\section*{Worked problem: thinning of a 100 nm GeO$_2$ film on germanium by GeO desorption}

\subsection*{Statement}

A flat GeO$_2$ film of initial thickness $x_0=$ 100 nm lies on a germanium channel. It is annealed at constant temperature in an ambient that supplies no oxygen. Germanium at the lower interface creates oxygen vacancies in the oxide. The vacancies diffuse to the free surface, where each one releases one GeO molecule. The released GeO is swept away and does not return.

The film is a model system, and its four material parameters are assumed:
\begin{itemize}
\item vacancy diffusivity $D=$ 2000 nm$^2$/s;
\item surface rate constant $k=$ 1000 nm/s;
\item vacancy concentration at the Ge interface $C_v=$ 0.01 nm$^{-3}$, held constant;
\item volume per GeO$_2$ unit $\Omega=$ 0.05 nm$^3$.
\end{itemize}

\begin{enumerate}
\item[(a)] Derive the relation between film thickness $x$ and anneal time $t$.
\item[(b)] Show that the film starts in the diffusion-limited regime, and find its thickness after $t_1=$ 3600 s.
\item[(c)] Find the number of GeO molecules released per unit area in that time, and the number of substrate Ge atoms consumed.
\item[(d)] Find the time $t_2$ at which the thickness has fallen to $x_2=$ 50 nm, and the part of it that is due to the finite surface rate.
\item[(e)] Show how two thickness readings yield the parameters that govern the thinning.
\end{enumerate}

\subsection*{Premises and conventions}

The thickness $x$ is the distance from the Ge interface to the free surface. The flux $J$ counts vacancies per unit area and time and is positive towards the surface. Vacancies are neutral, so no electric field drives them, and none are created or lost inside the film. One GeO$_2$ unit means one germanium site and two oxygen sites. It occupies the volume $\Omega$ whether or not its oxygen sites are filled.

Diffusion is treated as quasi-steady: at each moment the vacancy profile is the steady profile for the current thickness, and the motion of the boundaries is left out of the diffusion problem. The size of that motion is checked in part (b).

\subsection*{Solution}

\subsubsection*{(a) The thinning law}

\textbf{Step 1: count the sites.} At the interface, a substrate atom enters the oxide. It brings one germanium site and two empty oxygen sites:
\begin{equation}
\mathrm{Ge(substrate)}\rightarrow \mathrm{Ge_{Ge}}+\mathrm{V_O}+\mathrm{V_O}.
\end{equation}
Here $\mathrm{Ge_{Ge}}$ is a germanium atom on its oxide site and $\mathrm{V_O}$ is an oxygen vacancy. At the surface, a unit with one vacancy leaves as GeO:
\begin{equation}
\mathrm{Ge_{Ge}}+\mathrm{O_O}+\mathrm{V_O}\rightarrow \mathrm{GeO(gas)},
\end{equation}
where $\mathrm{O_O}$ is an oxygen atom on its oxide site. Adding the first reaction to twice the second cancels the vacancies and gives
\begin{equation}
\mathrm{Ge}+\mathrm{GeO_2}\rightarrow \mathrm{GeO(gas)}+\mathrm{GeO(gas)}.
\end{equation}

Each vacancy that makes the trip therefore removes one unit at the surface, while its creation added half a unit at the interface. The net loss is half a unit per vacancy, so
\begin{equation}
\frac{dx}{dt}=\frac{\Omega J}{2}-\Omega J=-\frac{\Omega J}{2}.
\end{equation}

\textbf{Step 2: find the flux.} Without sources inside the film, the steady profile is linear. It falls from $C_v$ at the interface to a value $C_s$ at the surface. The diffusive flux equals the rate of the surface reaction, taken as first order in $C_s$:
\begin{equation}
J=\frac{D(C_v-C_s)}{x}=kC_s .
\end{equation}
Solving the second equality for $C_s$ gives
\begin{equation}
C_s=\frac{D\,C_v}{D+kx}=C_v\,\frac{\ell}{x+\ell},\qquad \ell=\frac{D}{k}.
\end{equation}
The length $\ell$ is the oxide thickness whose diffusion resistance $\ell/D$ equals the surface resistance $1/k$. With $J=kC_s$ the flux becomes
\begin{equation}
J=\frac{D\,C_v}{x+\ell}.
\end{equation}

\textbf{Step 3: integrate.} Inserting this flux into the thickness balance gives
\begin{equation}
\frac{dx}{dt}=-\frac{K}{2(x+\ell)},\qquad K=\Omega D C_v .
\end{equation}
Separating the variables and integrating from $x_0$ at time zero to $x$ at time $t$,
\begin{equation}
\int_x^{x_0}2(s+\ell)\,ds=K\int_0^t dt',
\end{equation}
yields the linear-parabolic thinning law
\begin{equation}
x_0^2-x^2+2\,\frac{D}{k}\,(x_0-x)=\Omega D C_v\,t .
\end{equation}
The quadratic terms come from diffusion through the oxide, and the linear term comes from the surface reaction. Adding and subtracting $\ell^2$ turns the law into $(x+\ell)^2=(x_0+\ell)^2-Kt$. The root with positive thickness is
\begin{equation}
x(t)=\sqrt{(x_0+\ell)^2-Kt}-\ell ,
\end{equation}
which holds until the thickness reaches zero.

\subsubsection*{(b) Regime and thickness after the anneal}

The two constants of the law are
\begin{equation}
\ell=\frac{D}{k}=\frac{2000\ \mathrm{nm^2/s}}{1000\ \mathrm{nm/s}}=2\ \mathrm{nm},
\end{equation}
\begin{equation}
K=\Omega D C_v=(0.05\ \mathrm{nm^3})(2000\ \mathrm{nm^2/s})(0.01\ \mathrm{nm^{-3}})=1\ \mathrm{nm^2/s}.
\end{equation}

The diffusion resistance $x/D$ and the surface resistance $1/k$ act in series. The surface share of the total is
\begin{equation}
\frac{1/k}{x/D+1/k}=\frac{\ell}{x+\ell}.
\end{equation}
It amounts to 1.96 \% at $x_0$ and 3.85 \% at $x_2$. Diffusion thus carries most of the resistance over the whole thickness range of this problem, which is the diffusion-limited regime. The initial flux is
\begin{equation}
J_0=\frac{D\,C_v}{x_0+\ell}=0.196\ \mathrm{nm^{-2}\,s^{-1}}.
\end{equation}

The quasi-steady premise can now be checked. Relative to the oxide, the surface recedes at the speed $\Omega J$. During the diffusion time $x^2/D$ it moves by
\begin{equation}
\Omega J\,\frac{x^2}{D}=\Omega C_v\,\frac{x^2}{x+\ell}<\Omega C_v\,x .
\end{equation}
The interface moves half as far. With $\Omega C_v=$ 0.0500 \%, the surface shifts by less than this fraction of the thickness while the profile adjusts.

After $t_1$ the thickness is
\begin{equation}
x_1=\sqrt{(x_0+\ell)^2-Kt_1}-\ell=80.5\ \mathrm{nm}.
\end{equation}
Under the root, $K$ in nm$^2$/s times $t_1$ in s gives nm$^2$, which matches the square of a length.

In the limit of an infinitely fast surface, $\ell$ vanishes and the law becomes $x^2=x_0^2-Kt$. This parabolic form gives 80 nm. The finite surface rate leaves the film thicker by 0.486 nm.

The factor of one half in the thickness balance matters here. If the oxide gained at the interface were forgotten, $K$ would be doubled, and the predicted thickness would be 54.6 nm.

\subsubsection*{(c) GeO released and germanium consumed}

Each vacancy releases one molecule, so the released number per area is the time integral of $J$. The thickness balance gives $J=-(2/\Omega)\,dx/dt$, hence
\begin{equation}
N_{\mathrm{GeO}}=\int_0^{t_1}J\,dt=\frac{2(x_0-x_1)}{\Omega}=781\ \mathrm{nm^{-2}}.
\end{equation}
The overall reaction takes one substrate atom for every two GeO molecules. The number of Ge atoms taken from the channel is therefore
\begin{equation}
N_{\mathrm{Ge}}=\frac{x_0-x_1}{\Omega}=390\ \mathrm{nm^{-2}}.
\end{equation}

The measured thickness loss hides part of the exchange. The surface has given up a layer of thickness $\Omega N_{\mathrm{GeO}}=$ 39.0 nm, while a layer of $\Omega N_{\mathrm{Ge}}=$ 19.5 nm has formed at the interface. Their difference is the net thinning $x_0-x_1$.

\subsubsection*{(d) Time to reach the lower thickness}

Solving the thinning law for the time gives
\begin{equation}
t_2=\frac{x_0^2-x_2^2+2\ell(x_0-x_2)}{K}=7700\ \mathrm{s}.
\end{equation}
The quadratic terms alone contribute
\begin{equation}
t_{\mathrm{diff}}=\frac{x_0^2-x_2^2}{K}=7500\ \mathrm{s},
\end{equation}
and the surface reaction adds the remaining 200 s. Dividing the two expressions and cancelling $x_0-x_2$ shows what sets this correction:
\begin{equation}
\frac{t_2}{t_{\mathrm{diff}}}=1+\frac{2\ell}{x_0+x_2}=1.027.
\end{equation}

The thinning accelerates as the diffusion path shortens. Since the rate is proportional to $1/(x+\ell)$, the rate at $x_2$ exceeds the initial rate by the factor
\begin{equation}
\frac{x_0+\ell}{x_2+\ell}=1.96.
\end{equation}
Extrapolating the initial rate linearly would therefore overestimate the time needed to reach $x_2$.

Extrapolating the initial rate gives the straight line in the plot, drawn with the thinning law $x(t)$ for $x_0=$ 100 nm, $K=$ 1 nm$^2$/s and $\ell=$ 2 nm. The two curves start with the same slope, but the thinning law bends downward and reaches $x_2$ after 7700 s, whereas the straight line needs 1.020 × 10⁴ s.

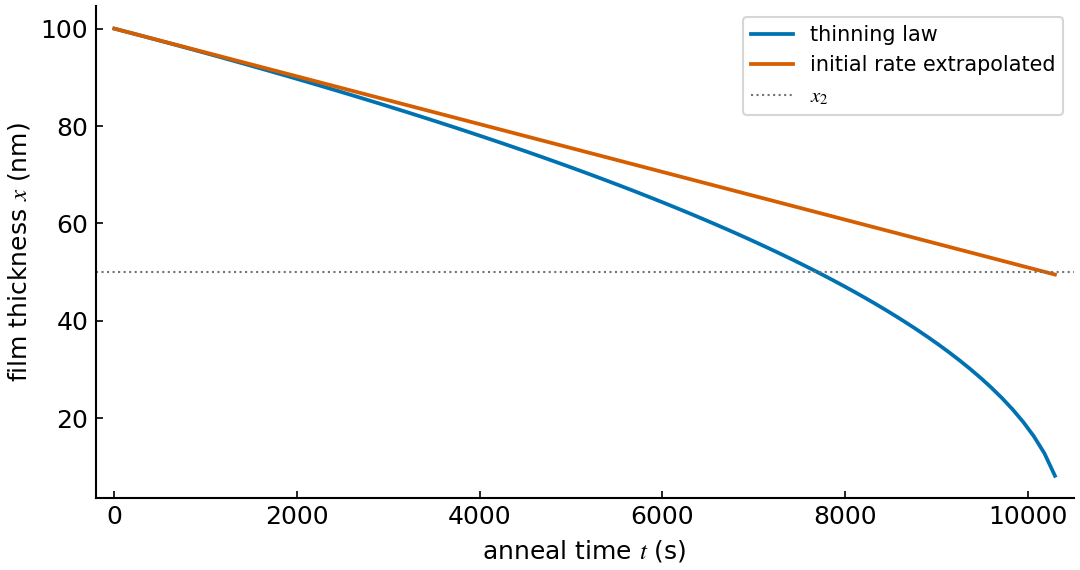

\subsubsection*{(e) Parameters from two readings}

For $x<x_0$, divide the thinning law by $x_0-x$ and rearrange:
\begin{equation}
x_0+x=K\,\frac{t}{x_0-x}-2\ell .
\end{equation}
A plot of $x_0+x$ against $a=t/(x_0-x)$ is a straight line with slope $K$ and intercept $-2\ell$. Two readings $(t_1,x_1)$ and $(t_2,x_2)$ give
\begin{equation}
K=\frac{x_1-x_2}{a_1-a_2},\qquad \ell=\frac{K a_1-(x_0+x_1)}{2}.
\end{equation}

The results of parts (b) and (d) serve as model readings. With $x_1=$ 80.4864 nm, the abscissas are $a_1=$ 184.486 s/nm and $a_2=$ 154.000 s/nm. The formulas return $K=$ 1 nm$^2$/s and $\ell=$ 2 nm, the values that entered the calculation.

The function $x(t)$ contains the material parameters through $K=\Omega DC_v$ and $\ell=D/k$ alone. Even with $\Omega$ known, thickness readings at one temperature thus fix the product $DC_v$ and the ratio $D/k$, but not $D$, $C_v$ and $k$ separately. Doubling $D$ and $k$ while halving $C_v$ leaves the whole thinning curve unchanged.

\subsection*{Results}

\begin{itemize}
\item Thinning law: $x_0^2-x^2+2(D/k)(x_0-x)=\Omega DC_v t$.
\item Thickness after 3600 s: 80.5 nm.
\item GeO released: 781 nm$^{-2}$; substrate Ge consumed: 390 nm$^{-2}$.
\item Time to reach 50 nm: 7700 s, of which 200 s is due to the surface reaction.
\end{itemize}
These numbers belong to the model film with the assumed parameters.